# Tunnel widths of a double barrier from three transmission readings

## Statement

An electron crosses a model diode with an InGaAs well between AlAs barriers under fixed bias. Barrier 1 faces the emitter and barrier 2 the collector. The motion is one-dimensional, elastic and coherent, with one open channel on each side. $T_i$ is the transmitted fraction of the flux striking barrier $i$, and $R_i=1-T_i$. Energies $E$ are counted from the emitter band edge.

Let $\varphi(E)$ be the phase gained in one round trip of the well, both reflections included. Then

$$T(E)=\frac{T_1T_2}{1+R_1R_2-2\sqrt{R_1R_2}\cos\varphi}.$$

Let $\varphi(E_r)$ be a multiple of $2\pi$, and let $\tau=1/\nu=\hbar\,d\varphi/dE>0$ be the round-trip time at $E_r$. For $T_i\ll1$ and $|E-E_r|\tau/\hbar\ll1$, with $T_i$ and $\tau$ constant across the line, the leading order is

$$T(E)=\frac{G_1G_2}{(E-E_r)^2+(G_1+G_2)^2/4},\qquad G_i=\hbar\nu T_i .$$

**Inversion.** Let $T_-,T_0,T_+$ be readings at $E_0-\Delta,\ E_0,\ E_0+\Delta$, and let $y_j=1/T_j$. Define

$$A=\frac{y_--2y_0+y_+}{2},\quad B=\frac{y_+-y_-}{2},\quad u=-\frac{B}{2A},\quad y_m=y_0-\frac{B^2}{4A}.$$

If $A>0$ and $y_m\ge1$, then $E_r=E_0+u\Delta$, and the larger and smaller widths are

$$G_{>,<}=\frac{\Delta}{\sqrt A}\left(\sqrt{y_m}\pm\sqrt{y_m-1}\right).$$

The readings leave open which width belongs to which barrier, because $T(E)$ is unchanged when $G_1$ and $G_2$ are exchanged.

**Errors.** For $y_m>1$, to first order in the errors $\delta y_j=-\delta T_j/T_j^2$,

$$\delta\ln G_{>,<}=\sum_j\left[\pm\frac{\ell_j}{2\sqrt{y_m(y_m-1)}}-\frac{c_j}{4A}\right]\delta y_j ,$$

where, in the order $-,0,+$,

$$\ell=\left(\tfrac{u(u-1)}2,\ 1-u^2,\ \tfrac{u(u+1)}2\right),\qquad c=(1,-2,1).$$

## Data

The following values are made for the exercise.

| Energy (meV) | Transmission |
|---|---|
| 149.5 | 0.181 |
| 150.0 | 0.596 |
| 150.5 | 0.301 |

Each transmission has a standard error of 0.002. The energies are set values without error. The slope of the round-trip phase gives $\tau$ = 12.0 ± 0.2 fs. All errors are independent. In a separate decay run, an electron placed in the quasi-level sends more than half of its escaping flux to the collector.

## Inferred parameters

The readings give $A$ = 2.75, $u$ = 0.201 and $y_m$ = 1.57. Both conditions of the inversion are met. An electron in the well strikes each barrier $\nu$ times per unit time, so it escapes through barrier $i$ at the rate $\nu T_i=G_i/\hbar$. The decay run therefore assigns $G_>$ to the collector: $G_2=G_>$ and $G_1=G_<$. The barrier transmissions follow from $T_i=G_i\tau/\hbar$.

| Parameter | Value | Standard error |
|---|---|---|
| $E_r$ (meV) | 150.100 | 0.002 |
| $G_1$ (meV) | 0.150 | 7.4 × 10⁻⁴ |
| $G_2$ (meV) | 0.605 | 0.0055 |
| $T_1$ | 0.00274 | 4.8 × 10⁻⁵ |
| $T_2$ | 0.0110 | 2.1 × 10⁻⁴ |
| $T_2/T_1$ | 4.02 | 0.033 |

The full width at half maximum is $G_1+G_2$ = 0.756 meV, and the peak transmission is $1/y_m$ = 0.638.

As a check on the leading-order formula, the inferred $T_1$, $T_2$ and $\varphi=(E-E_r)\tau/\hbar$, taken modulo $2\pi$, are put into the full reflection formula. Its values at the three energies differ from the readings by at most 0.0011, which is less than the standard error of a reading.

What in the readings shows that the two widths differ? The resonance formula is plotted with the inferred $G_1$ and $G_2$, and again with two equal widths, with $E_r$ and the sum $G_1+G_2$ = 0.756 meV held fixed. Both lines have the same full width at half maximum, but the equal-width line peaks at 1, whereas the readings lie on the line that peaks at 0.638.

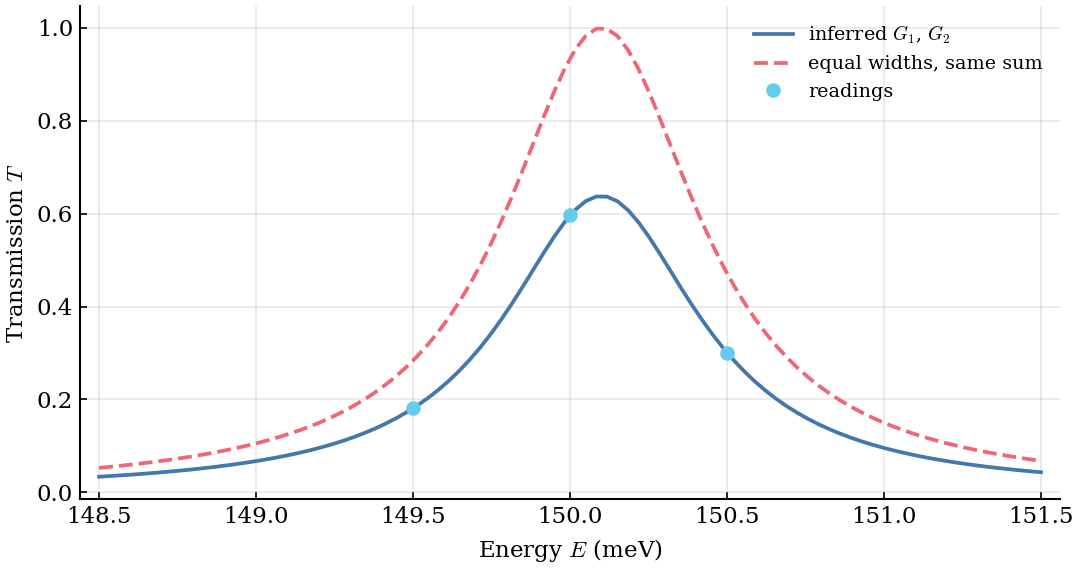

## Proof of the transmission formulas

Use flux-normalised amplitudes. Unitarity of each barrier's scattering matrix makes its transmission equal in both directions. The directly transmitted wave has an amplitude of modulus $\sqrt{T_1T_2}$. Each further round trip multiplies the amplitude by $\rho e^{i\varphi}$, with $\rho=\sqrt{R_1R_2}<1$. The geometric series gives

$$T=T_1T_2\left|\sum_{n=0}^{\infty}\rho^n e^{in\varphi}\right|^2=\frac{T_1T_2}{|1-\rho e^{i\varphi}|^2},$$

which is the first formula. Its denominator can be written

$$D=(1-\rho)^2+4\rho\sin^2(\varphi/2).$$

Near $E_r$, the phase departs from a multiple of $2\pi$ by $\theta=(E-E_r)\tau/\hbar$. Since $1-\rho=(T_1+T_2)/2$ to first order in $T_i$,

$$D=\frac{(T_1+T_2)^2}{4}+\theta^2$$

to second order in the small quantities $T_i$ and $\theta$. Multiplying numerator and denominator by $(\hbar/\tau)^2$ gives the resonance formula. Its peak is $4G_1G_2/(G_1+G_2)^2$, which equals 1 for $G_1=G_2$.

## Proof of the inversion

The reciprocal of the resonance formula is a parabola in $E$. With $x=(E-E_0)/\Delta$,

$$y(x)=\frac1T=y_0+Bx+Ax^2 .$$

The readings at $x=-1,0,1$ fix $A$ and $B$ as stated. The minimum lies at $x=u$ and has the value $y_m$. Comparing the curvature and the minimum with the resonance formula gives

$$G_1G_2=\frac{\Delta^2}{A},\qquad \frac{(G_1+G_2)^2}{4G_1G_2}=y_m .$$

Hence

$$\frac{G_1+G_2}{2}=\Delta\sqrt{\frac{y_m}{A}},\qquad \frac{|G_1-G_2|}{2}=\Delta\sqrt{\frac{y_m-1}{A}} .$$

The sum and difference of these two expressions are $G_>$ and $G_<$.

## Proof of the error formulas

Errors in the readings change the parabola by $\delta y(x)=\sum_j\ell_j(x)\,\delta y_j$, where $\ell_j(x)$ is the stated weight with $u$ replaced by $x$. The slope vanishes at the minimum, so a shift of its position does not alter $y_m$ to first order. Therefore

$$\delta y_m=\sum_j\ell_j(u)\,\delta y_j,\qquad \delta A=\frac12\sum_jc_j\,\delta y_j .$$

The logarithm of the inversion formula is

$$\ln G_{>,<}=\ln\Delta-\tfrac12\ln A\pm\ln\left(\sqrt{y_m}+\sqrt{y_m-1}\right).$$

The derivative of the last logarithm with respect to $y_m$ is $1/[2\sqrt{y_m(y_m-1)}]$. Inserting $\delta y_m$ and $\delta A$ proves the stated formula.

The condition of zero slope at the displaced minimum gives

$$\delta E_r=-\frac{\Delta}{2A}\sum_j\ell_j'(u)\,\delta y_j,\qquad \ell'(u)=\left(u-\tfrac12,\ -2u,\ u+\tfrac12\right).$$

For independent errors, the squares of the separate contributions add. The relative variance of $T_i$ is that of $G_i$ plus $(\sigma_\tau/\tau)^2$. In the ratio of the transmissions both $\tau$ and $A$ cancel:

$$\delta\ln\frac{G_>}{G_<}=\frac{\delta y_m}{\sqrt{y_m(y_m-1)}} .$$

This coefficient diverges as $y_m\to1$, so the linear formula cannot be used for equal widths. A bound $y_m\le1+\varepsilon$ then gives, without linearisation,

$$\ln\frac{G_>}{G_<}\le2\operatorname{arsinh}\sqrt{\varepsilon}.$$